Which changes tell Z5 = +10 nm from Z5 = −10 nm in a pinhole image?

I image a pinhole through a KrF lens (λ = 248 nm, NA = 0.5). Astigmatism of +10 nm and of −10 nm gives the same in-focus spot. Would doubling the astigmatism, adding known coma or adding known defocus separate the two? In which direction, and by how much?

Answer

Of these three, defocus does.

Take scalar, paraxial, monochromatic imaging of a point source. The pupil is the unit disc, ρ = (x, y), with polar coordinates r, θ. The wavefront is W = c₄Z₄ + c₅Z₅ + c₇Z₇, with unnormalised Fringe polynomials Z₄ = 2r² − 1 (defocus), Z₅ = r² cos 2θ (astigmatism) and Z₇ = (3r³ − 2r) cos θ (coma). With k = 2π/λ and v = k·NA times the image position,

U(v) = (1/π) ∫ A(ρ) exp[ikW(ρ) − iv·ρ] d²ρ,  I = |U|².

If the amplitude A is real and A(−ρ) = A(ρ), replacing W(ρ) by its twin −W(−ρ) and substituting ρ → −ρ turns U into its complex conjugate. The intensity is unchanged. The twin keeps the odd part of W and reverses the even part.

Now set A = 1, so that the unaberrated peak is 1. Let D = I₊ − I₋ be the intensity for positive c₅ minus that for negative c₅, at v = (3, 0). This point lies on the spot's flank, 237 nm along x.

By reasoning

1. Doubling the astigmatism leaves the candidates twins, so D = 0.

2. Coma is odd and survives the twin operation, so again D = 0.

3. Defocus is even. The twin of (c₄, c₅) is (−c₄, −c₅), which a known nonzero c₄ excludes. Without coma,

W = (2c₄ + c₅)x² + (2c₄ − c₅)y² − c₄.

Ray displacements are proportional to the gradient of W. For small c₄ > 0 and small |c₅|, positive c₅ spreads the rays farther along x, so expect D > 0.

4. Reversing the defocus reverses D, because (−c₄, c₅) is the twin of (c₄, −c₅). The leading term of D is therefore proportional to c₄|c₅|, and doubling either coefficient doubles that term.

By calculation

Put d = kc₄ and a = kc₅, with c₇ = 0. On the x axis, the integral above maps a cosine Zernike polynomial of radial order n to 2(−i)ⁿJₙ₊₁(v)/v, where Jₙ is a Bessel function. Also Z₄Z₅ = (Z₅ + Z₁₂)/2, with Z₁₂ = (4r⁴ − 3r²) cos 2θ. Expanding the exponential for small a and d gives

U ≈ [2J₁ − 2i(d + a)J₃ + ad(J₃ − J₅)]/v.

The omitted a² and d² terms contribute equally to I₊ and I₋ at second order. Squaring the modulus and subtracting,

D ≈ 8|a|d [2J₃² + J₁(J₃ − J₅)]/v² = 0.250 |a|d.

The coefficient is positive, as the rays suggested. Below, D is in percent of the unaberrated peak, first from this formula, then from numerical integration of U:

• c₅ = ±20 nm, in focus: 0 and 0
• c₅ = ±10 nm, c₇ = 10 nm, in focus: 0 and 0
• c₅ = ±10 nm, c₄ = +10 nm: 1.60 and 1.57
• c₅ = ±10 nm, c₄ = −10 nm: −1.60 and −1.57
• c₅ = ±10 nm, c₄ = +20 nm: 3.21 and 2.96
• c₅ = ±20 nm, c₄ = +10 nm: 3.21 and 3.07

Without coma, reversing c₅ rotates the spot by 90°, so one defocused image suffices. Compare the intensities 237 nm from the centre along x and along y. At these settings, x is brighter when c₅ has the sign of your known c₄, and y is brighter when the signs are opposite.

The known defocus c₄ is varied in the plot, which shows D at v = (3, 0), without coma, for c₅ = ±10 nm and ±20 nm. The difference vanishes in focus, reverses with c₄ and nearly doubles when the astigmatism is doubled. The leading term 0.250 |a|d follows the numerical integral near focus and increasingly overestimates |D| as |c₄| grows.

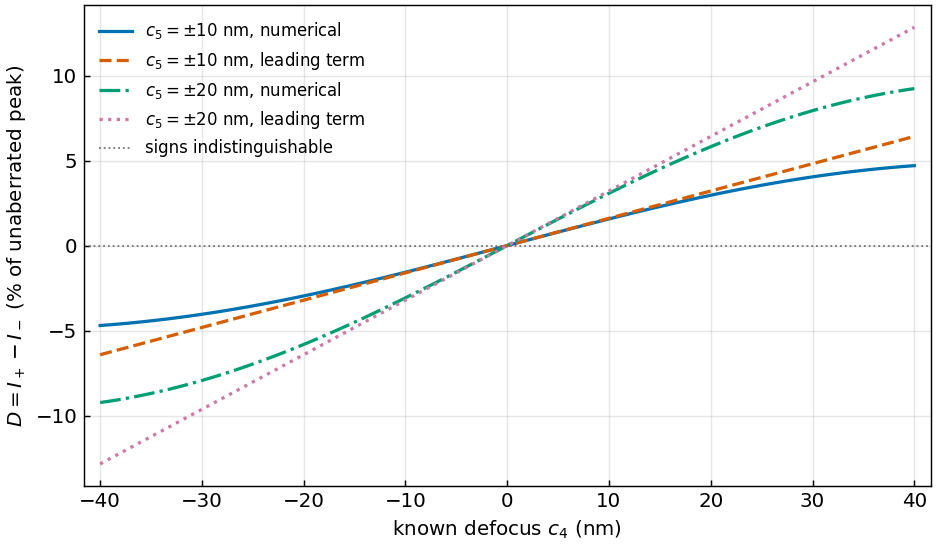

